\section*{Protection capacitance and return loss: problems with solutions}

\textbf{Conventions.} Voltages vary as the real part of a phasor times $e^{j\omega t}$, with $j^2=-1$, $\omega=2\pi f>0$ and peak amplitudes. The line has a real characteristic impedance $Z_0>0$. The receiver is a resistance equal to $Z_0$, and the protection circuit adds a linear capacitance $C>0$ from the receiver node to ground. The reflection coefficient $\Gamma$ is the reflected voltage phasor divided by the incident one. Return loss is counted positive:
\begin{equation}
\mathrm{RL}=-20\log_{10}|\Gamma| \quad\text{in dB}.
\label{eq:rl}
\end{equation}
Bold numbers in brackets are marks.

\section*{Problem 1: Reflection at the protected node (5 marks)}

A wave with voltage phasor $a$ arrives at the receiver node. Find the reflected phasor $b$, the node voltage $v$ and $|\Gamma|$ in terms of $x=\omega CZ_0/2$.

\subsection*{Solution}

The line voltage at the node is the sum of the two waves. The reflected wave carries its current away from the node, so it enters the current with a minus sign. Continuity of voltage and current gives
\begin{equation}
a+b=v,\qquad \frac{a-b}{Z_0}=\left(\frac{1}{Z_0}+j\omega C\right)v .
\label{eq:match}
\end{equation}
\textbf{[2]} Multiply the second equation by $Z_0$ and use $\omega CZ_0=2x$. It becomes $a-b=(1+2jx)v$. Adding the first equation removes $b$ and leaves $2a=(2+2jx)v$. Hence
\begin{equation}
v=\frac{a}{1+jx},\qquad b=v-a=-\frac{jx}{1+jx}\,a .
\label{eq:waves}
\end{equation}
\textbf{[2]} The reflection coefficient and its magnitude are therefore
\begin{equation}
\Gamma=-\frac{jx}{1+jx},\qquad |\Gamma|=\frac{x}{\sqrt{1+x^2}},\qquad x=\frac{\omega CZ_0}{2}.
\label{eq:gamma}
\end{equation}
\textbf{[1]} The factor $1/2$ in $x$ has a direct meaning: the capacitance sees the line and the receiver in parallel, which is a resistance $Z_0/2$.

\section*{Problem 2: Where the power goes (6 marks)}

Compute the average power delivered to the receiver. Show that the incident power which does not reach it is reflected, and express the return loss in terms of $x$.

\subsection*{Solution}

Choose the origin of time so that $a$ is real and positive, and write $\theta=\omega t$. The real part of $ae^{j\theta}/(1+jx)$ is
\begin{equation}
v(t)=\frac{a(\cos\theta+x\sin\theta)}{1+x^2}.
\label{eq:vt}
\end{equation}
\textbf{[1]} Over one period $\cos^2\theta$ and $\sin^2\theta$ each average to $1/2$, while $\sin\theta\cos\theta$ averages to zero. The receiver thus takes the average power
\begin{equation}
P_{\mathrm r}=\frac{1}{2\pi}\int_0^{2\pi}\frac{v^2}{Z_0}\,d\theta
=\frac{a^2}{2Z_0}\,\frac{1}{1+x^2}.
\label{eq:pr}
\end{equation}
\textbf{[2]} The incident power is $P_{\mathrm i}=a^2/(2Z_0)$. The reflected power is
\begin{equation}
P_{\mathrm b}=|\Gamma|^2P_{\mathrm i}=\frac{x^2}{1+x^2}\,P_{\mathrm i},
\qquad P_{\mathrm r}+P_{\mathrm b}=P_{\mathrm i}.
\label{eq:balance}
\end{equation}
\textbf{[2]} The balance closes without a term for the capacitance. Its instantaneous power is $Cv\,dv/dt=d(Cv^2/2)/dt$, whose integral over a period vanishes because $v$ returns to its starting value.

From the definition of return loss and $|\Gamma|^2=x^2/(1+x^2)$,
\begin{equation}
\mathrm{RL}=10\log_{10}\left(1+\frac{1}{x^2}\right).
\label{eq:rlx}
\end{equation}
\textbf{[1]} A larger capacitance raises $x$ and lowers the return loss.

\section*{Problem 3: A line between connector and receiver (4 marks)}

The connector is joined to the protected node by a lossless line of impedance $Z_0$, length $\ell$ and phase constant $\beta$. The source cable also has impedance $Z_0$. Find the reflection coefficient $\Gamma_{\mathrm c}$ at the connector. Then find the impedance seen there when $\beta\ell=\pi/2$.

\subsection*{Solution}

Relative to their values at the node, the incident phasor at the connector is $ae^{j\beta\ell}$, since that wave has yet to cover the distance $\ell$. The reflected phasor is $be^{-j\beta\ell}$, since that wave has already covered it. Their ratio is
\begin{equation}
\Gamma_{\mathrm c}=\Gamma e^{-2j\beta\ell},\qquad |\Gamma_{\mathrm c}|=|\Gamma| .
\label{eq:shift}
\end{equation}
\textbf{[2]} A return-loss requirement stated at the connector is thus the same requirement on $C$ for every length $\ell$ of this lossless, matched line.

The impedance is the total voltage divided by the total current, which gives $Z_{\mathrm c}=Z_0(1+\Gamma_{\mathrm c})/(1-\Gamma_{\mathrm c})$. At $\beta\ell=\pi/2$ the phase factor is $-1$, so $\Gamma_{\mathrm c}=jx/(1+jx)$ and
\begin{equation}
Z_{\mathrm c}=Z_0(1+2jx)=Z_0+j\omega CZ_0^2 .
\label{eq:quarter}
\end{equation}
\textbf{[2]} At this frequency the connector sees $Z_0$ in series with an inductive reactance equal to that of an inductance $CZ_0^2$. The impedance has changed its character, while the magnitude of the reflection has not changed.

\section*{Problem 4: The capacitance limit (6 marks)}

A specification demands $|\Gamma|\le G$ with $0<G<1$. Find the largest permitted $C$ at one frequency, first in terms of $G$ and then in terms of the corresponding return loss $\mathrm{RL}_{\min}$. Extend the result to a band $0<f\le f_{\max}$, and compare it with the estimate obtained from $|\Gamma|\approx x$.

\subsection*{Solution}

Both sides of $x/\sqrt{1+x^2}\le G$ are positive, so squaring gives an equivalent condition:
\begin{equation}
x^2\le G^2(1+x^2)
\quad\Longleftrightarrow\quad
x\le\frac{G}{\sqrt{1-G^2}} .
\label{eq:xlimit}
\end{equation}
\textbf{[2]} Inserting $x=\omega CZ_0/2$ yields
\begin{equation}
C\le C_{\max}=\frac{2G}{\omega Z_0\sqrt{1-G^2}} .
\label{eq:cmax}
\end{equation}
\textbf{[1]} With $G=10^{-\mathrm{RL}_{\min}/20}$, division of numerator and denominator by $G$ gives the equivalent form
\begin{equation}
C_{\max}=\frac{2}{\omega Z_0\sqrt{10^{\mathrm{RL}_{\min}/10}-1}} .
\label{eq:cmaxrl}
\end{equation}
\textbf{[1]} For the band, differentiate the magnitude:
\begin{equation}
\frac{d}{dx}\frac{x}{\sqrt{1+x^2}}=\frac{1}{(1+x^2)^{3/2}}>0 .
\label{eq:monotone}
\end{equation}
At fixed $C$ and $Z_0$, $x$ is proportional to $f$, so the reflection is largest at $f_{\max}$. The limit evaluated with $\omega=2\pi f_{\max}$ is both necessary and sufficient for the whole band. \textbf{[1]}

The linear estimate $|\Gamma|\approx x$ gives
\begin{equation}
C_{\mathrm{lin}}=\frac{2G}{\omega Z_0}=C_{\max}\sqrt{1-G^2}<C_{\max}.
\label{eq:linear}
\end{equation}
\textbf{[1]} A capacitance chosen from the linear estimate therefore meets the specification.

\section*{Problem 5: From capacitance to diode width (6 marks)}

One protection diode connects the node to a supply rail, and an equal one connects it to ground. Both have width $w$ and are reverse biased during reception. Each has small-signal capacitance $c\,w$ at its bias point, and the pad adds $C_{\mathrm p}$. Both rails are held at constant potential during reception.

The discharge source is a capacitor charged to a voltage of magnitude $V_{\mathrm s}$, in series with a resistance $R_{\mathrm s}$. In the model, one diode carries the entire discharge current and survives if its current stays at or below $Jw$. The rest of the discharge path is taken to survive. Find a range of $w$ that satisfies both the reflection limit and the discharge requirement.

\subsection*{Solution}

Let $v$ be the signal voltage at the node. Since the rail potentials are constant, the voltage across each diode capacitance changes at the rate $dv/dt$, up to a sign fixed by the direction of counting. The three capacitive currents leaving the node add:
\begin{equation}
i=(cw+cw+C_{\mathrm p})\frac{dv}{dt},
\qquad C=C_{\mathrm p}+2cw .
\label{eq:ctotal}
\end{equation}
\textbf{[2]} For $C_{\max}>C_{\mathrm p}$ the reflection limit becomes an upper bound on the width:
\begin{equation}
w\le w_{\max}=\frac{C_{\max}-C_{\mathrm p}}{2c}.
\label{eq:wmax}
\end{equation}
\textbf{[1]} During the discharge the source capacitor holds a voltage of magnitude at most $V_{\mathrm s}$. The conducting path has a voltage drop that opposes the current. The voltage across $R_{\mathrm s}$ is therefore at most $V_{\mathrm s}$, and the current is at most $V_{\mathrm s}/R_{\mathrm s}$. Survival is guaranteed in the model when
\begin{equation}
w\ge w_{\min}=\frac{V_{\mathrm s}}{R_{\mathrm s}J}.
\label{eq:wmin}
\end{equation}
\textbf{[2]} Equal diode widths make this condition the same for both polarities. The interval $w_{\min}\le w\le w_{\max}$ exists precisely when
\begin{equation}
C_{\mathrm p}+\frac{2cV_{\mathrm s}}{R_{\mathrm s}J}\le C_{\max}.
\label{eq:window}
\end{equation}
\textbf{[1]} The left side is the total capacitance of the pad and the narrowest diode pair that meets the width rule.

\section*{Problem 6: A cable-tuner input (8 marks)}

A cable tuner has a 75 $\Omega$ input and must provide a return loss of at least 20 dB at 1 GHz. The discharge source has $V_{\mathrm s}=$ 2 kV and $R_{\mathrm s}=$ 1500 $\Omega$. The model parameters are an assumed pad capacitance $C_{\mathrm p}=$ 0.1 pF, an assumed diode capacitance per width $c=$ 0.5 fF/$\mu$m and an assumed survival current per width $J=$ 10 mA/$\mu$m.

(a) Find the capacitance limit and the fraction of power reflected at that limit. (b) Find the permitted range of diode widths. (c) Find the greatest return loss compatible with the width rule for the discharge.

\subsection*{Solution}

\textbf{(a)} The required return loss corresponds to $G=$ 0.100. The limit derived in Problem 4 gives
\begin{equation}
C_{\max}=\frac{2G}{2\pi f Z_0\sqrt{1-G^2}}
= 0.427\ \mathrm{pF}.
\label{eq:number}
\end{equation}
\textbf{[2]} This is the total for the pad and both diodes. At the limit, the reflected fraction of the incident power is $G^2$, or 1.0 percent, and the receiver takes the remaining 99 percent. \textbf{[1]} The linear estimate would give 0.4244 pF, which is below the full limit of 0.4266 pF.

The limit applies at the stated frequency. By the monotonic dependence on $f$, it also secures the required return loss at every lower frequency for the same resistive receiver and constant capacitance.

\textbf{(b)} After subtraction of the pad, 0.327 pF remains for the two diodes. The largest width is
\begin{equation}
w_{\max}=\frac{C_{\max}-C_{\mathrm p}}{2c}
= 327\ \mu\mathrm{m}.
\label{eq:wmaxnumber}
\end{equation}
\textbf{[1]} The discharge current is bounded by $V_{\mathrm s}/R_{\mathrm s}=$ 1.33 A, so the width rule requires
\begin{equation}
w\ge w_{\min}= 133\ \mu\mathrm{m}.
\label{eq:wminnumber}
\end{equation}
\textbf{[1]} Since $w_{\min}<w_{\max}$, the model has a design window. Every width within it meets both requirements. \textbf{[1]}

\textbf{(c)} Return loss falls as the capacitance rises, so its greatest value under the width rule belongs to $w=w_{\min}$. There the total capacitance is 0.233 pF and $x=$ 0.0550. Problem 2 then gives
\begin{equation}
\mathrm{RL}=10\log_{10}\left(1+\frac{1}{x^2}\right)
= 25.2\ \mathrm{dB}.
\label{eq:best}
\end{equation}
\textbf{[2]} The difference from the required value is a margin of 5.21 dB. Widening the diodes from $w_{\min}$ to $w_{\max}$ spends this margin and raises the source voltage admitted by the width rule from 2 kV to $R_{\mathrm s}Jw_{\max}=$ 4.90 kV. The widths, the margin and this voltage belong to the model with its assumed parameters. The capacitance limit in part (a) follows from the input impedance, the frequency and the required return loss.

How much return loss does each choice of diode width leave at the tuner input? The plot shows $\mathrm{RL}$ against $w$ at 1 GHz for $Z_0=$ 75 $\Omega$, $C_{\mathrm p}=$ 0.1 pF and $c=$ 0.5 fF/$\mu$m, with $w_{\min}$ taken from the discharge source and $J$ given above. The permitted widths lie between the two vertical lines, where the curve falls from 25.2 dB at $w_{\min}$ to the required 20 dB at $w_{\max}$.

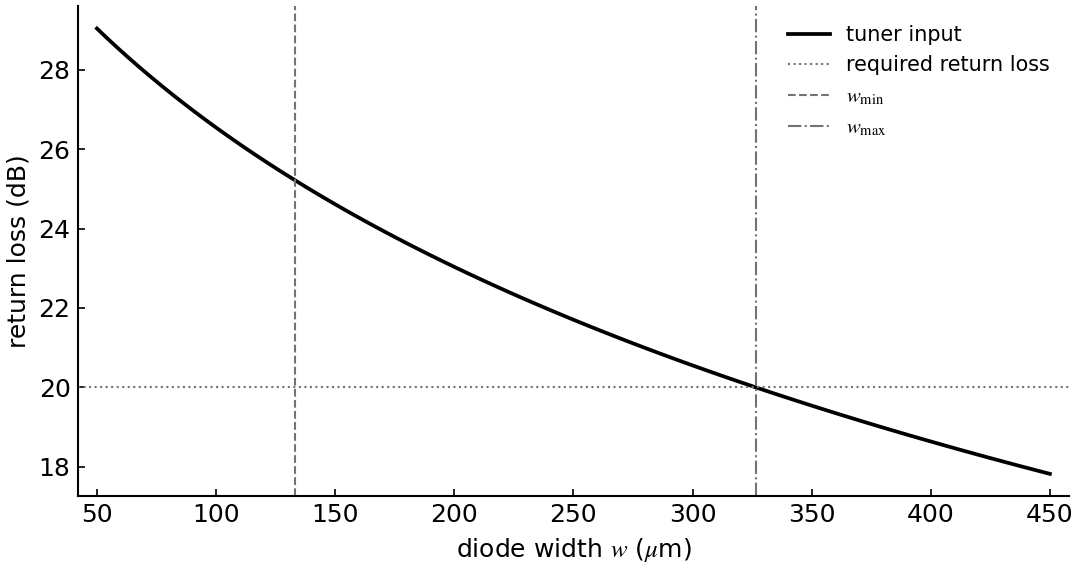

